# Cutting a 1024-column wordline into sub-wordline segments

## Problem

An embedded DRAM array has a short row of $N$ = 1024 columns. A main wordline in metal runs along the whole row. At $n$ equally spaced taps it drives the inputs of $n$ sub-wordline drivers. Each sub-driver drives one piece of the local wordline, which carries the gates of the cell transistors.

**Layout**

- All $n$ pieces are equal and hold a whole number of columns.
- Each piece is driven from one end, the end farther from the main driver. Tap $k$ then lies at the fraction $k/n$ of the main line, $k = 1,\dots,n$, and the last tap lies at its far end.

**Data.** The row is a model system. All electrical values are assumed.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Local line, resistance per column | $r_l$ | 15 Ω |
| Local line, capacitance per column (wire and cell gate) | $c_l$ | 0.12 fF |
| Main line, resistance per column | $r_g$ | 1.5 Ω |
| Main line, own capacitance per column | $c_g$ | 0.05 fF |
| Input capacitance at one tap | $C_d$ | 8 fF |
| Output resistance of the main driver, part (e) | $R_m$ | 500 Ω |
| Output resistance of a sub-driver, part (e) | $R_s$ | 2000 Ω |

**Premises**

- Wires and gates are linear, constant resistances and capacitances to ground.
- In parts (a) to (d) and (f) every driver is an ideal voltage step.
- The quantity to minimise is the sum of two Elmore delays: main driver to last tap, then sub-driver to the far end of its piece.
- The internal delay of a sub-driver is taken as independent of $n$ and is left out of the sum.

**Find**

(a) the summed wire delay $T(n)$ and the real number $n_0$ that minimises it;

(b) the best whole number $n$, first without the whole-column rule, then with it;

(c) the delay for each candidate, and the cost of missing $n_0$;

(d) how the choice changes with the row length;

(e) the choice when the drivers have output resistance;

(f) the choice when each piece is driven from its near end instead.

## Solution

### Step 0: Elmore delay of a line

Convention: a node rises from 0 to $V$ after a step at $t=0$. Its Elmore delay is the area under the normalised deficit,

$$t_i=\int_0^\infty\left(1-\frac{v_i(t)}{V}\right)dt .$$

Let $R_{ik}$ be the resistance shared by the paths from the source to nodes $i$ and $k$. The current into capacitance $C_k$ is $C_k\,dv_k/dt$. The voltage drop from source to node $i$ is therefore

$$V-v_i=\sum_k R_{ik}\,C_k\frac{dv_k}{dt}.$$

Integrate over time. Each $v_k$ rises by $V$ in total, so

$$t_i=\sum_k R_{ik}C_k .$$

Apply this to the far end of a uniform line with total resistance $R$ and total capacitance $C$. The element at fraction $y$ shares the resistance $Ry$ with the far end:

$$t=\int_0^1 (Ry)\,C\,dy=\frac{RC}{2}.$$

### Step 1: totals for the row

Multiply the values per column by $N$:

- $R_l = N r_l$ = 15.4 kΩ
- $C_l = N c_l$ = 123 fF
- $R_g = N r_g$ = 1.54 kΩ
- $C_g = N c_g$ = 51.2 fF

Units: 1 kΩ × 1 fF = 1 ps. The three time constants are

- $R_lC_l$ = 1890 ps
- $R_gC_d$ = 12.3 ps
- $R_gC_g$ = 78.6 ps

### Step 2: the delay as a function of n, part (a)

**Main line.** The shared resistance $R_{ik}$ does not decrease as node $i$ moves away from the source. The last tap therefore has the largest delay of all taps. Two loads contribute to it.

Own capacitance of the wire: $R_gC_g/2$, from Step 0.

Sub-driver inputs: tap $k$ shares the resistance $R_g k/n$ with the last tap. Hence

$$\sum_{k=1}^{n}\frac{R_g k}{n}\,C_d=\frac{R_gC_d}{n}\cdot\frac{n(n+1)}{2}=\frac{R_gC_d\,(n+1)}{2}.$$

**Local line.** One piece has resistance $R_l/n$ and capacitance $C_l/n$. Driven from its end, it has the delay

$$\frac12\cdot\frac{R_l}{n}\cdot\frac{C_l}{n}=\frac{R_lC_l}{2n^2}.$$

**Sum.** All pieces are equal, so the slowest path runs through the last tap:

$$T(n)=\frac{R_gC_g}{2}+\frac{R_gC_d\,(n+1)}{2}+\frac{R_lC_l}{2n^2}.$$

More pieces shorten the local delay as $1/n^2$. They also add load to the main line, and this delay grows linearly in $n$.

**Minimum.** Treat $n>0$ as real:

$$\frac{dT}{dn}=\frac{R_gC_d}{2}-\frac{R_lC_l}{n^3},\qquad \frac{d^2T}{dn^2}=\frac{3R_lC_l}{n^4}>0 .$$

$T$ is convex, so the zero of the slope is its one minimum:

$$\boxed{\,n_0^3=\frac{2R_lC_l}{R_gC_d}\,}$$

The own capacitance $C_g$ adds a constant to $T$ and drops out of $n_0$.

**Numbers.** $n_0^3$ = 2 × 1890 ps / 12.3 ps = 307. The picoseconds cancel, and $n_0$ = 6.75.

**Balance at the minimum.** Insert $R_lC_l=R_gC_dn_0^3/2$ into the local term:

$$\frac{R_lC_l}{2n_0^2}=\frac{R_gC_dn_0}{4}=\frac12\cdot\frac{R_gC_dn_0}{2}.$$

The local delay is half of the part of the main-line delay that grows with $n$. In numbers: 20.7 ps against 41.5 ps.

### Step 3: from the real optimum to a whole number, part (b)

**Without the whole-column rule.** Compare neighbours:

$$T(n+1)-T(n)=\frac{R_gC_d}{2}-\frac{R_lC_l}{2}\cdot\frac{2n+1}{n^2(n+1)^2}.$$

With $R_lC_l=R_gC_dn_0^3/2$, one more piece lowers the delay if

$$n_0^3>\frac{2n^2(n+1)^2}{2n+1}.$$

- From 6 to 7: the threshold is 271. The value 307 exceeds it, so the step pays.
- From 7 to 8: the threshold is 418. The value 307 is below it, so the step does not pay.

Since $T$ is convex, $n=7$ is the best whole number.

**With the whole-column rule.** The row has $N=2^{10}$ columns. Equal pieces with whole columns require that $n$ divides $2^{10}$, so $n$ is a power of two. The value 7 is excluded. Compare $n$ with $2n$:

$$T(2n)-T(n)=\frac{R_gC_d\,n}{2}-\frac{3R_lC_l}{8n^2}.$$

Doubling the number of pieces lowers the delay if

$$n_0^3>\frac{8n^3}{3}.$$

- From 4 to 8: the threshold is 171. The value 307 exceeds it, so doubling pays.
- From 8 to 16: the threshold is 1370. The value 307 is below it, so doubling does not pay.

The threshold rises with $n$. Every doubling up to 8 therefore pays, and none beyond 8 does.

**Choice: $n=8$ pieces of 128 columns each.**

### Step 4: delays and the cost of missing the optimum, part (c)

The constant wire term is $R_gC_g/2$ = 39.3 ps in every row of the table.

| $n$ | Tap load, $R_gC_d(n+1)/2$ (ps) | Local piece, $R_lC_l/(2n^2)$ (ps) | $T(n)$ (ps) |
|---|---|---|---|
| 1 | 12.3 | 944 | 995 |
| 2 | 18.4 | 236 | 294 |
| 4 | 30.7 | 59.0 | 129 |
| 7 (excluded) | 49.2 | 19.3 | 108 |
| 8 | 55.3 | 14.7 | 109 |
| 16 | 104 | 3.69 | 147 |

The whole-column rule costs $T(8)-T(7)$ = 1.63 ps. Against a single piece, eight pieces reduce the summed delay by a factor of 9.10.

The summed delay falls steeply at small $n$, passes through a flat minimum at $n_0$ and then rises slowly, so the choice $n=8$ lies only slightly above the minimum. The figure shows $T(n)$ and its main-line and local parts for real $n$, with ideal drivers, $N$ = 1024 columns and $C_d$ = 8 fF held fixed.

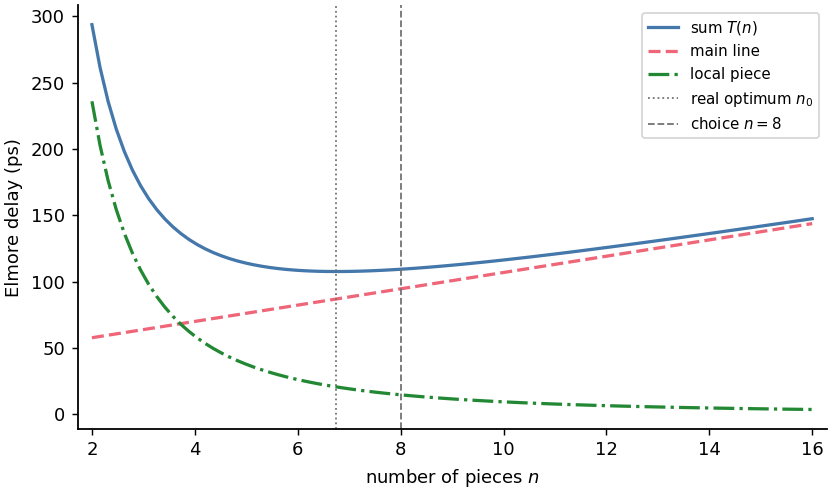

**General cost.** Collect the terms of $T$ that vary with $n$:

$$S(n)=\frac{R_gC_d\,n}{2}+\frac{R_lC_l}{2n^2}.$$

At the optimum, $S(n_0)=\tfrac34R_gC_dn_0$ = 62.2 ps. With $x=n/n_0$,

$$\frac{S(n)}{S(n_0)}=\frac{1}{3}\left(2x+\frac{1}{x^2}\right).$$

For $n=8$: $x$ = 1.19 and the ratio is 1.028. For $n=4$: $x$ = 0.593 and the ratio is 1.344.

### Step 5: row length, part (d)

Keep the values per column and $C_d$ fixed. Then $R_lC_l=r_lc_lN^2$ and $R_gC_d=r_gC_dN$, so

$$n_0^3=\frac{2r_lc_l}{r_gC_d}\,N .$$

The optimum number of pieces grows as $N^{1/3}$. The number of columns per piece, $N/n_0$, grows as $N^{2/3}$. For the present row $N/n_0$ = 152.

Set $n_0^3=8n^3/3$ to find the row length at which the choice changes from $n$ to $2n$:

$$N_{n\to2n}=\frac{4n^3r_gC_d}{3r_lc_l}.$$

The units Ω·fF cancel, and a number of columns remains:

- $N_{4\to8}$ = 568.9
- $N_{8\to16}$ = 4551

For row lengths that are powers of two this gives:

| Columns in the row | Best $n$ | Columns per piece |
|---|---|---|
| 512 | 4 | 128 |
| 1024 | 8 | 128 |
| 2048 | 8 | 256 |
| 4096 | 8 | 512 |

### Step 6: drivers with output resistance, part (e)

Place a resistance between each ideal step and its line. All capacitance of that line charges through it. By the sum in Step 0, it adds its resistance times the total capacitance of the line.

- Main driver: $R_m(C_g+nC_d)$
- Sub-driver: $R_sC_l/n$

With $R_m$ and $R_s$ independent of $n$, the new sum is

$$D(n)=T(n)+R_m(C_g+nC_d)+\frac{R_sC_l}{n}.$$

The slope vanishes where

$$\left(\frac{R_g}{2}+R_m\right)C_d=\frac{R_lC_l}{n^3}+\frac{R_sC_l}{n^2}.$$

The right side falls steadily from infinity to zero as $n$ grows, so there is one solution. A larger $R_m$ moves it to smaller $n$. A larger $R_s$ moves it to larger $n$.

**Direction of the shift.** At $n_0$ the slope of $T$ is zero. What remains is

$$D'(n_0)=R_mC_d-\frac{R_sC_l}{n_0^2}.$$

In numbers: 4 ps − 5.40 ps = −1.40 ps. The slope is negative, so the new optimum lies above $n_0$. The numerical root is $n$ = 7.10.

**Allowed values:**

- $D(4)$ = 232 ps
- $D(8)$ = 198 ps
- $D(16)$ = 252 ps

$D$ is a sum of convex terms and is itself convex. Since $D(8)$ is below both $D(4)$ and $D(16)$, $n=8$ is the best power of two here too.

### Step 7: pieces driven from the near end, part (f)

Return to ideal drivers. Move each sub-driver to the end of its piece nearer the main driver. Tap $k$ now lies at the fraction $(k-1)/n$, and the last tap at $x_n=1-1/n$.

**Own capacitance of the main line.** Elements before the tap share the resistance up to themselves. Elements beyond it share the resistance up to the tap:

$$R_gC_g\left[\int_0^{x_n}y\,dy+x_n(1-x_n)\right]=R_gC_g\left(x_n-\frac{x_n^2}{2}\right)=\frac{R_gC_g}{2}\left(1-\frac{1}{n^2}\right).$$

**Sub-driver inputs.** The sum of $(k-1)/n$ over all taps is $(n-1)/2$, which gives $R_gC_d(n-1)/2$.

**Sum:**

$$T'(n)=\frac{R_gC_g}{2}+\frac{R_gC_d(n-1)}{2}+\frac{R_lC_l-R_gC_g}{2n^2}.$$

This has the form of $T(n)$ up to a constant, with $R_lC_l$ replaced by $R_lC_l-R_gC_g$. For $R_lC_l>R_gC_g$ the minimum lies at

$$n^3=\frac{2(R_lC_l-R_gC_g)}{R_gC_d}.$$

In numbers: $n^3$ = 2 × (1890 ps − 78.6 ps) / 12.3 ps = 294, so $n$ = 6.65. The value of $n^3$ lies between the doubling thresholds 171 and 1370 of Step 3. The choice remains $n=8$.

## Answers

- (a) $n_0^3=2R_lC_l/(R_gC_d)$, which gives $n_0$ = 6.75.
- (b) Best whole number: 7. Best number with equal, whole-column pieces: 8, with 128 columns each.
- (c) $T(8)$ = 109 ps, against 995 ps for one piece.
- (d) $n_0\propto N^{1/3}$ at fixed values per column and fixed $C_d$.
- (e) With the assumed driver resistances the real optimum is 7.10, and the choice is 8.
- (f) With near-end drive the real optimum is 6.65, and the choice is 8.